# Saturation bounds on crack spacing with a constant interfacial shear stress

## Statement

A film of thickness $h$ and uniform tensile strength $\sigma_c$ lies on a substrate that is stretched along $x$. The substrate loads the film through an interfacial shear stress of magnitude $\tau$ wherever the two slip. Define the transfer length

$$d=\frac{h\,\sigma_c}{\tau}.$$

If the film is initially at least $d$ wide along $x$, repeated cracking stops after finitely many cracks, and every final fragment has a width $w$ with

$$\boxed{\;\frac{h\sigma_c}{\tau}\;\le\; w\;<\;\frac{2h\sigma_c}{\tau}\;}$$

The strict sign on the right belongs to the convention that a film cracks as soon as its stress reaches $\sigma_c$.

## Premises and conventions

1. The film stress $\sigma(x)$ is the tensile stress along $x$, averaged over the thickness. Nothing varies in the direction along the cracks, and forces and energies are counted per unit length in that direction. Strains are small.
2. A fragment of width $L=2\ell$ occupies $-\ell\le x\le\ell$. Its edges carry no force, so $\sigma(\pm\ell)=0$. The distance from $x$ to the nearer edge is $b(x)=\ell-|x|$.
3. The film is linearly elastic, $\sigma=E'e$, where $e$ is its elastic strain and $E'$ its modulus for changes of strain along $x$.
4. The substrate is stretched in steps. A step adds a uniform strain $\Delta\ge0$, which the film does not alter. The slip $r(x)$ of a step is the displacement of the substrate minus that of the film during this step. With $e_0$ the elastic strain before the step,

$$r'(x)=\Delta-(e-e_0). \tag{1}$$

5. A crack forms at a point where $\sigma\ge\sigma_c$ and cuts the film through its thickness. Cracks form one at a time, and the pieces relax, in a step with $\Delta=0$, before the next crack can form.
6. Stretching continues for as long as a further step can produce a crack. The interface transmits shear at every stage.

Both derivations establish the same two facts about the stress in a fragment:

- **Fact A.** After every step, $|\sigma(x)|\le\tau\,b(x)/h$.
- **Fact B.** If a fragment remains whole during a step with $\Delta>\tau L/(hE')$, its stress after the step is $\sigma(x)=\tau\,b(x)/h$, with the peak $\tau L/(2h)$ at its centre.

## First derivation: balance of forces

**Slip law.** Let $q(x)$ be the shear traction that the substrate exerts on the film, positive along $+x$. The substrate drags the film in the direction in which it moves past it:

$$q=+\tau\ \text{ if } r>0,\qquad q=-\tau\ \text{ if } r<0,\qquad |q|\le\tau\ \text{ if } r=0. \tag{2}$$

**Equilibrium.** The forces on a film element of length $dx$ are $h\,[\sigma(x+dx)-\sigma(x)]$ and $q\,dx$. Their sum vanishes, so

$$h\,\sigma'(x)+q(x)=0. \tag{3}$$

**Proof of Fact A.** Integrate (3) from $x$ to the right edge, and from the left edge to $x$:

$$h\,\sigma(x)=\int_x^{\ell}q\,dx_1=-\int_{-\ell}^{x}q\,dx_1 .$$

Since $|q|\le\tau$, the first form gives $h|\sigma|\le\tau(\ell-x)$ and the second gives $h|\sigma|\le\tau(\ell+x)$. The smaller of the two right-hand sides is $\tau b(x)$.

**Lower bound on the width.** At a point that cracks, $\sigma\ge\sigma_c$. Fact A then requires

$$b\ge\frac{h\sigma}{\tau}\ge\frac{h\sigma_c}{\tau}=d .$$

The crack is therefore at least $d$ away from both edges, and both new pieces are at least $d$ wide. The initial film is at least $d$ wide, so by induction every fragment at every stage is at least $d$ wide. A film of initial width $W$ thus holds at most $W/d$ fragments, and cracking stops after finitely many cracks.

**Proof of Fact B.** Let a fragment remain whole during a step with $\Delta>\tau L/(hE')$. By Fact A, the stresses before and after the step each have a magnitude of at most $\tau\ell/h$. Their difference is at most $2\tau\ell/h=\tau L/h$, and (1) gives

$$r'(x)\ge\Delta-\frac{\tau L}{hE'}>0 .$$

The slip increases along the whole fragment, so it vanishes at one point $x_0$ at most. If it vanished nowhere inside the fragment, $q$ would have one sign throughout, and the total force on the fragment could not be zero. Hence $x_0$ exists, with $q=-\tau$ to its left and $q=+\tau$ to its right. The total force is

$$\int_{-\ell}^{\ell}q\,dx=\tau(\ell-x_0)-\tau(x_0+\ell)=-2\tau x_0=0 ,$$

so $x_0=0$. Integration of (3) inward from the two edges gives

$$\sigma(x)=\frac{\tau(\ell-|x|)}{h},\qquad \sigma(0)=\frac{\tau L}{2h}.$$

**Upper bound on the width.** Take a fragment that no further step can crack, and apply a step with $\Delta>\tau L/(hE')$. It remains whole, so its peak stress stays below its strength:

$$\frac{\tau L}{2h}<\sigma_c\quad\Longrightarrow\quad L<\frac{2h\sigma_c}{\tau}=2d .$$

Together with the lower bound, this proves the statement. $\blacksquare$

## Second derivation: minimum of energy

This route uses neither the equilibrium equation (3) nor the slip law (2). Its starting point is that the slip of each step minimises the sum of the film's elastic energy and the work spent on slip,

$$\Pi[r]=\int_{-\ell}^{\ell}\left(\tfrac12E'h\,e^2+\tau|r|\right)dx,\qquad e=e_0+\Delta-r' . \tag{4}$$

The slip $r$ is free at both edges. The stress is taken to be continuous inside a fragment.

**Proof of Fact A: a trial retraction.** Choose a point $c$ inside the fragment and a short length $\eta$. Let $v(x)$ be zero for $x<c$, rise linearly to one between $c$ and $c+\eta$, and stay at one up to the right edge. Replace the minimiser $r$ by $r+\delta v$ with $\delta>0$. This pulls the part of the film to the right of $c$ back towards $c$ by $\delta$.

The strain changes by $-\delta/\eta$ between $c$ and $c+\eta$ and nowhere else. Since $|r+\delta v|\le|r|+\delta v$ and $\int v\,dx\le\ell-c$, the change of energy obeys

$$\delta\Pi\le-\frac{\delta h}{\eta}\int_c^{c+\eta}\sigma\,dx+\frac{E'h\,\delta^2}{2\eta}+\delta\,\tau(\ell-c).$$

At a minimum $\delta\Pi\ge0$. Divide by $\delta$, let $\delta\to0$, and then let $\eta\to0$:

$$h\,\sigma(c)\le\tau(\ell-c).$$

The opposite displacement, $r-\delta v$, gives $-h\sigma(c)\le\tau(\ell-c)$. The mirror image of $v$ gives the same two inequalities with $\ell+c$. Together they are Fact A.

In terms of energy, a crack at $c$ needs $\sigma(c)\ge\sigma_c$. If an edge were nearer than $d$, retraction of the strip between $c$ and that edge would release more elastic energy than its slip costs, so such a state could not be a minimum. Each crack therefore leaves two pieces at least $d$ wide. The initial film has at least this width, so all fragments have it, and their number is at most $W/d$.

**Proof of Fact B: a lower bound that is attained.** Let $g(x)=+\tau$ for $x>0$ and $g(x)=-\tau$ for $x<0$, and define

$$G(x)=\int_x^{\ell}g\,dx_1=\tau(\ell-|x|).$$

Then $G'=-g$ away from the centre, and $G(\pm\ell)=0$. For every slip $r$ we have $\tau|r|\ge g\,r$, and integration by parts gives

$$\int_{-\ell}^{\ell}g\,r\,dx=\int_{-\ell}^{\ell}G\,r'\,dx=\int_{-\ell}^{\ell}G\,(e_0+\Delta-e)\,dx .$$

Insert this into (4) and complete the square in $e$:

$$\Pi\ge\int_{-\ell}^{\ell}\left[G(e_0+\Delta)-\frac{G^2}{2E'h}+\frac{E'h}{2}\left(e-\frac{G}{E'h}\right)^2\right]dx . \tag{5}$$

The first two terms do not depend on $r$, and the last is not negative. The first two terms therefore give a lower bound on $\Pi$. It is attained if two conditions hold together: $e=G/(E'h)$ everywhere, and $r$ has the sign of $x$ or vanishes.

Set $e=G/(E'h)$ and $r(0)=0$. The state before the step obeys Fact A, so $e_0\ge-\tau\ell/(hE')$. Also $G\le\tau\ell$. Hence

$$r'=\Delta+e_0-\frac{G}{E'h}\ge\Delta-\frac{2\tau\ell}{hE'}=\Delta-\frac{\tau L}{hE'}>0 .$$

The slip is thus negative on the left and positive on the right, and both conditions are met. The bound is the minimum of $\Pi$. Any other minimiser must also make the square in (5) vanish, so the stress is unique:

$$\sigma=E'e=\frac{G}{h}=\frac{\tau(\ell-|x|)}{h},$$

which is Fact B.

A fragment that no further step can crack remains whole in such a step. Its peak stress $\tau L/(2h)$ is then below $\sigma_c$, which gives $L<2d$. $\blacksquare$

## The interval cannot be narrowed

Take a stress-free film of width $3d-\eta$ with $0<\eta<d$, and apply $\Delta=\sigma_c/E'$. The stress

$$\sigma=\min\left(\sigma_c,\ \frac{\tau b}{h}\right)$$

satisfies all conditions of the first derivation. In the middle $\sigma=\sigma_c$, and both slip and traction vanish there. In the two edge zones, each of width $d$, the slip is directed as (2) requires.

Every point of the middle zone may crack, including the one at distance $d$ from the left edge. That crack leaves pieces of widths $d$ and $2d-\eta$. Both are narrower than $2d$, so by Fact A their stress stays below $\sigma_c$ and they are final. The lower bound is thus attained, and the upper one is approached as $\eta\to0$.

## Numerical example

Consider a model metal film on a stretched polymer foil, with thickness $h=$ 100 nm. Its assumed parameters are a strength $\sigma_c=$ 1 GPa, an interfacial shear stress $\tau=$ 50 MPa and a modulus $E'=$ 250 GPa. The results are those of the model.

| Quantity | Formula | Value |
|---|---|---|
| Smallest final width | $d=h\sigma_c/\tau$ | 2 µm |
| Upper limit of final width | $2d$ | 4 µm |
| Strain at which a wide stress-free film first cracks | $\sigma_c/E'$ | 0.400 % |

Two fragments, both slipping over their whole width, show the criterion at work.

- **Width 3 µm.** The peak stress is $\tau L/(2h)=$ 0.750 GPa. This is below the strength, and the fragment is final.
- **Width 5 µm.** The peak stress would be 1.25 GPa, above the strength, so the fragment cracks. By Fact A the crack lies between 2 µm and 3 µm from the left edge.

A film of initial width $W=$ 51 µm ends with $N$ fragments, where $W/(2d)<N\le W/d$. Here $N$ lies between 13 and 25.

**Shear stress from measured widths.** If $\sigma_c$ is known and $\tau$ is not, the smallest and largest final widths bound it from both sides:

$$\frac{h\sigma_c}{w_{\min}}\le\tau<\frac{2h\sigma_c}{w_{\max}} .$$

For made-up readings $w_{\min}=$ 2.3 µm and $w_{\max}=$ 3.8 µm on the same film, $\tau$ lies between 43.5 MPa and 52.6 MPa. The two inequalities are compatible if $w_{\max}<2w_{\min}$. Readings that violate this condition contradict at least one premise of the model.

Both limits of the final width fall as the shear stress $\tau$ rises, plotted here for $h=$ 100 nm and $\sigma_c=$ 1 GPa. The reading $w_{\min}$ meets the lower limit at $\tau=$ 43.5 MPa, and $w_{\max}$ meets the upper limit at 52.6 MPa. Between these two shear stresses, both readings lie between the curves.

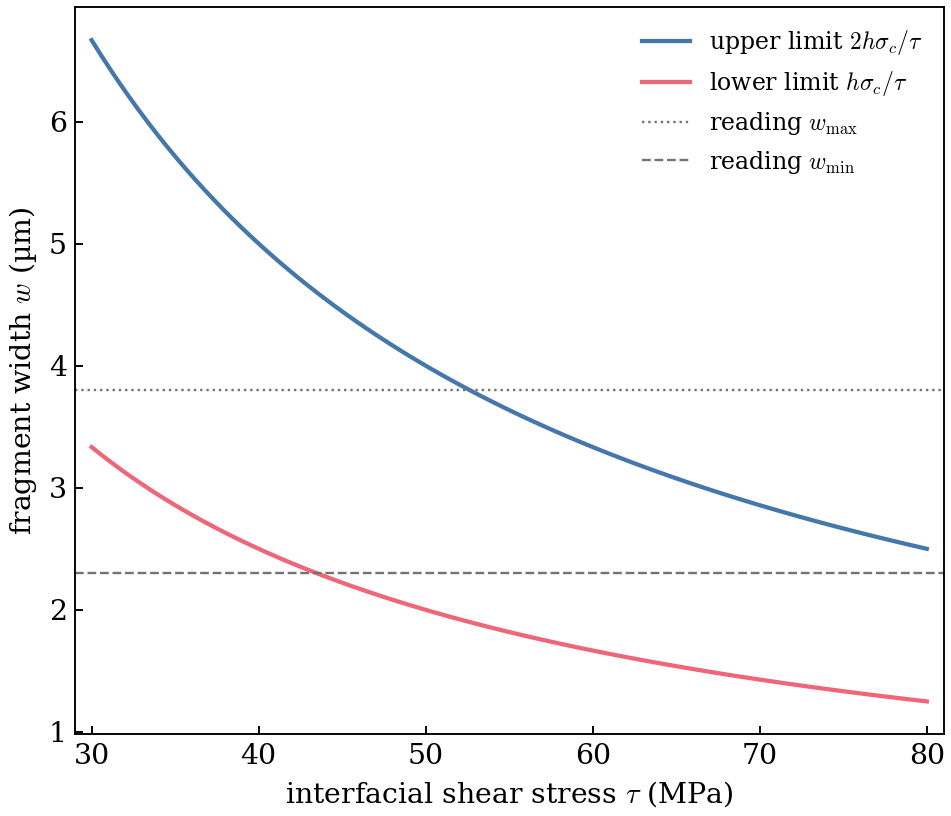

## What each route assumes

Both routes use premises 1 to 6: a one-dimensional film stress, force-free fragment edges, linear elasticity, a uniform substrate strain, a uniform strength, and cracks that form one at a time with relaxation in between.

| | Balance of forces | Minimum of energy |
|---|---|---|
| Starting law | Equilibrium (3) and slip law (2) | Minimum of $\Pi$ in (4) for each step |
| Lower bound on width | Needs $\lvert q\rvert\le\tau$ and equilibrium, but no elastic law | Needs the elastic energy and a slip cost $\tau\lvert r\rvert$ |
| Upper bound on width | Needs the direction of slip, found from (1) | Needs the quadratic energy, which makes the stress unique |
| Continuity of stress | Follows from (3) with bounded $q$ | Assumed inside each fragment |

The modulus $E'$ sets the size of the step that suffices for Fact B. It drops out of the peak stress, and hence out of both bounds.